# Constant-source predeposition: profile and dose

## Statement

Phosphorus enters silicon through the plane $x=0$ from a surface layer fed by POCl₃. The coordinate $x\ge 0$ points into the crystal, $C(x,t)$ is the number of phosphorus atoms per volume, and the flux $J$ is positive along $+x$. The source enters the problem through the fixed surface concentration $C_s$ on the silicon side. With a constant diffusivity $D$,

$$
\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad C(x,0)=0\ (x>0),\qquad C(0,t)=C_s\ (t>0),
$$

and $C$ bounded, with $C\to0$ as $x\to\infty$, the profile is

$$
\boxed{C(x,t)=C_s\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right)},\qquad \operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-v^2}\,dv .
$$

The dose, the number of phosphorus atoms per surface area, is

$$
\boxed{Q(t)=\int_0^\infty C\,dx=2C_s\sqrt{\frac{Dt}{\pi}}} .
$$

At fixed $C_s$ and $D$, doubling the dose therefore takes four times the time.

Each fourfold increase in time stretches the profile to twice the depth and doubles the area under it, which is the dose. The curves show $C$ against depth after 450 s, 1800 s and 7200 s, with $C_s=$ 10¹⁸ cm⁻³ and an assumed diffusivity $D=$ 10⁻¹⁴ cm²/s held fixed.

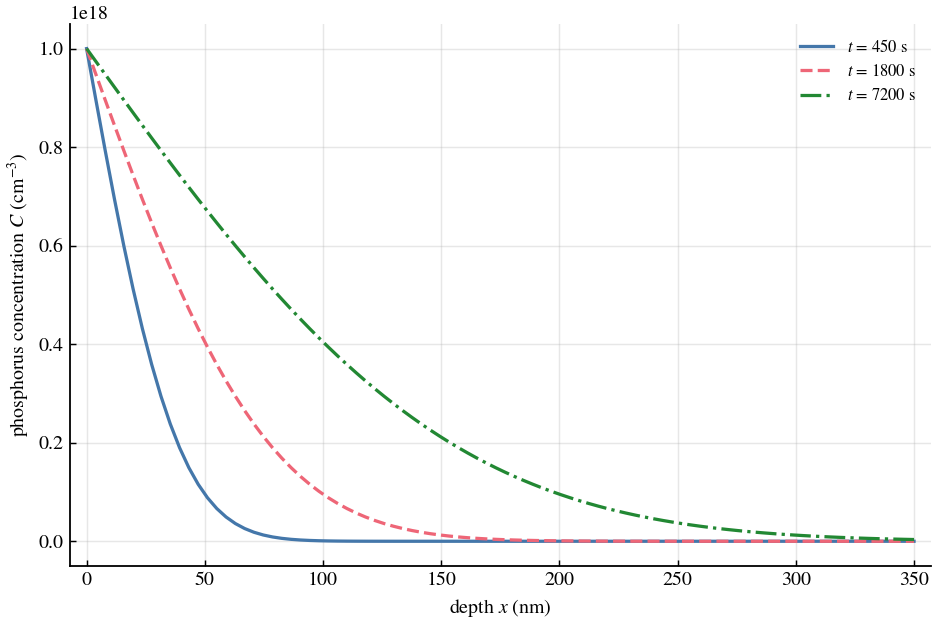

## Why a low surface concentration gives a constant $D$

Let every phosphorus atom be a singly ionised donor, and let the crystal be locally neutral with nondegenerate carriers in equilibrium. Then $n-p=C$ and $np=n_i^2$, where $n_i$ is the intrinsic carrier density at the process temperature. Hence

$$
n=\tfrac12\left(C+\sqrt{C^2+4n_i^2}\right).
$$

Electron equilibrium sets the field $E=-(k_BT/q)\,\partial\ln n/\partial x$, with $q$ the elementary charge. With the Einstein relation for the positive donors, diffusion and drift add to

$$
J=-D_0\left(\frac{\partial C}{\partial x}+C\,\frac{\partial \ln n}{\partial x}\right)=-hD_0\frac{\partial C}{\partial x},\qquad h=1+\frac{C}{\sqrt{C^2+4n_i^2}} .
$$

Here $D_0$ is the diffusivity without the field, taken as a continuous function of $n/n_i$. Since $0\le C\le C_s$, the limit $C_s/n_i\to0$ gives $n/n_i\to1$ and $h\to1$ throughout the crystal. The product $hD_0$ then tends to one constant, $D=D_0(1)$. The boxed formulas belong to this limit.

## Worked example

The model has $C_s=$ 10¹⁸ cm⁻³ and a predeposition time of 1800 s. Its diffusivity, 10⁻¹⁴ cm²/s, and its intrinsic density, 10¹⁹ cm⁻³, are assumed values at the process temperature. The numbers below are therefore results of the model.

At the surface, where $n/n_i$ and $h$ are largest, $n/n_i=$ 1.051 and $h=$ 1.050. The example sets both to 1.

The length $2\sqrt{Dt}$ is 84.9 nm, and the dose is 4.79 × 10¹² cm⁻². The concentration falls to the fraction 0.01 of $C_s$ at a depth of 155 nm. The profile at three depths is:

| Depth (nm) | $C$ (cm⁻³) |
|---|---|
| 50 | 4.05 × 10¹⁷ |
| 100 | 9.56 × 10¹⁶ |
| 200 | 8.58 × 10¹⁴ |

## First derivation: Laplace transform in time

**Transformed equation.** For $s>0$ define $\bar C(x,s)=\int_0^\infty e^{-st}C(x,t)\,dt$. Integration by parts in time, with $C(x,0)=0$, turns the diffusion equation into

$$
s\bar C=D\,\frac{d^2\bar C}{dx^2},\qquad \bar C(0,s)=\frac{C_s}{s}.
$$

The general solution is a sum of $e^{-x\sqrt{s/D}}$ and $e^{+x\sqrt{s/D}}$. A bounded $C$ has a bounded transform at fixed $s$, which removes the growing term:

$$
\bar C(x,s)=\frac{C_s}{s}\,e^{-x\sqrt{s/D}} .
$$

**Inversion.** Put $a=x/\sqrt D$ with $x>0$. The claim is that $\operatorname{erfc}(a/(2\sqrt t))$ has the transform $e^{-a\sqrt s}/s$. This function vanishes as $t\to0$, so integration by parts gives

$$
\int_0^\infty e^{-st}\operatorname{erfc}\!\left(\frac{a}{2\sqrt t}\right)dt
=\frac1s\int_0^\infty e^{-st}\,\frac{a}{2\sqrt\pi\,t^{3/2}}\,e^{-a^2/(4t)}\,dt .
$$

Substitute $u=a/(2\sqrt t)$ and set $b=a\sqrt s/2$. The right side becomes

$$
\frac{1}{s}\,\frac{2}{\sqrt\pi}\,I(b),\qquad I(b)=\int_0^\infty e^{-u^2-b^2/u^2}\,du .
$$

The substitution $u\to b/u$ leaves the exponent unchanged and replaces $du$ by $(b/u^2)\,du$. Adding the two forms of $I$, and using $u^2+b^2/u^2=(u-b/u)^2+2b$, gives

$$
2I(b)=e^{-2b}\int_0^\infty\left(1+\frac{b}{u^2}\right)e^{-(u-b/u)^2}\,du
=e^{-2b}\int_{-\infty}^{\infty}e^{-v^2}\,dv=\sqrt\pi\,e^{-2b},
$$

with $v=u-b/u$. Thus $I(b)=\tfrac12\sqrt\pi\,e^{-2b}$, and the transform is $e^{-a\sqrt s}/s$, as claimed. Two bounded continuous functions of time with the same Laplace transform are equal, so $C=C_s\operatorname{erfc}(x/(2\sqrt{Dt}))$.

**Dose.** Because $C\ge0$, the integrals over depth and time may be exchanged:

$$
\bar Q(s)=\int_0^\infty\bar C\,dx=C_s\sqrt D\,s^{-3/2}.
$$

The transform of $\sqrt t$ is $\Gamma(3/2)\,s^{-3/2}=\tfrac12\sqrt\pi\,s^{-3/2}$. Therefore $Q=2C_s\sqrt{Dt/\pi}$.

## Second derivation: similarity variable and surface flux

**Reduction to one variable.** Take as known that the problem has one bounded solution continuous away from the corner $x=0$, $t=0$. If $C(x,t)$ solves it, so does $C(\lambda x,\lambda^2t)$ for every $\lambda>0$: both sides of the diffusion equation gain the factor $\lambda^2$, and the initial and surface values are unchanged. By uniqueness the two functions agree. Choosing $\lambda=\sqrt{t_0/t}$ with a fixed time $t_0$ shows that $C$ depends on $x/\sqrt t$ alone. Write

$$
C=C_sf(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .
$$

The derivatives are

$$
\frac{\partial C}{\partial t}=-\frac{C_s\,\eta}{2t}\,f',\qquad
D\,\frac{\partial^2C}{\partial x^2}=\frac{C_s}{4t}\,f'' ,
$$

so the diffusion equation becomes

$$
f''+2\eta f'=0,\qquad f(0)=1,\qquad f(\infty)=0 .
$$

The last condition carries the initial condition, since $\eta\to\infty$ when $t\to0$ at fixed $x>0$.

**Profile.** One integration gives $f'=Ae^{-\eta^2}$, and a second gives $f=1+A\int_0^\eta e^{-v^2}\,dv$. The condition at infinity fixes $A=-2/\sqrt\pi$. Hence $f=\operatorname{erfc}\eta$.

**Dose.** The flux through the surface is

$$
J(0,t)=-D\left.\frac{\partial C}{\partial x}\right|_{x=0}
=-\frac{DC_s}{2\sqrt{Dt}}\,f'(0)=C_s\sqrt{\frac{D}{\pi t}} .
$$

The flux vanishes as $x\to\infty$, so conservation of atoms gives $dQ/dt=J(0,t)$. The crystal starts without phosphorus, and

$$
Q(t)=\int_0^tC_s\sqrt{\frac{D}{\pi t'}}\,dt'=2C_s\sqrt{\frac{Dt}{\pi}} .
$$

The integral converges although the flux diverges as $t'\to0$.

## What each route assumes

**Both routes** assume diffusion along one axis, a semi-infinite crystal free of phosphorus at the start, a surface plane that stays in place, no loss or generation of phosphorus inside the crystal, and constant $C_s$ and $D$.

**The Laplace route** also assumes that $C$ is bounded and that the depth derivatives may be taken outside the time integral. It rests on a linear equation with a diffusivity independent of concentration and time. It does not need a constant surface value: for a bounded history $C_s(t)$ with transform $\bar C_s(s)$, the same steps give $\bar C=\bar C_s(s)\,e^{-x\sqrt{s/D}}$.

**The similarity route** also assumes uniqueness of the bounded solution and data that contain no length or time scale. A finite thickness would introduce such a scale. Linearity is not needed for the reduction. If the diffusivity is a function $D(C)$, the conservation law $\partial C/\partial t=\partial(D\,\partial C/\partial x)/\partial x$ with $\eta=x/(2\sqrt{D_r t})$ and a constant reference value $D_r$ becomes

$$
\frac{d}{d\eta}\left(\frac{D(C_sf)}{D_r}\,\frac{df}{d\eta}\right)+2\eta\,\frac{df}{d\eta}=0 .
$$

For a solution $f$ with the same end values and a finite integral, $Q=2C_s\sqrt{D_rt}\int_0^\infty f\,d\eta$. The growth as $\sqrt t$ then survives, while the factor $1/\sqrt\pi$ belongs to constant $D$.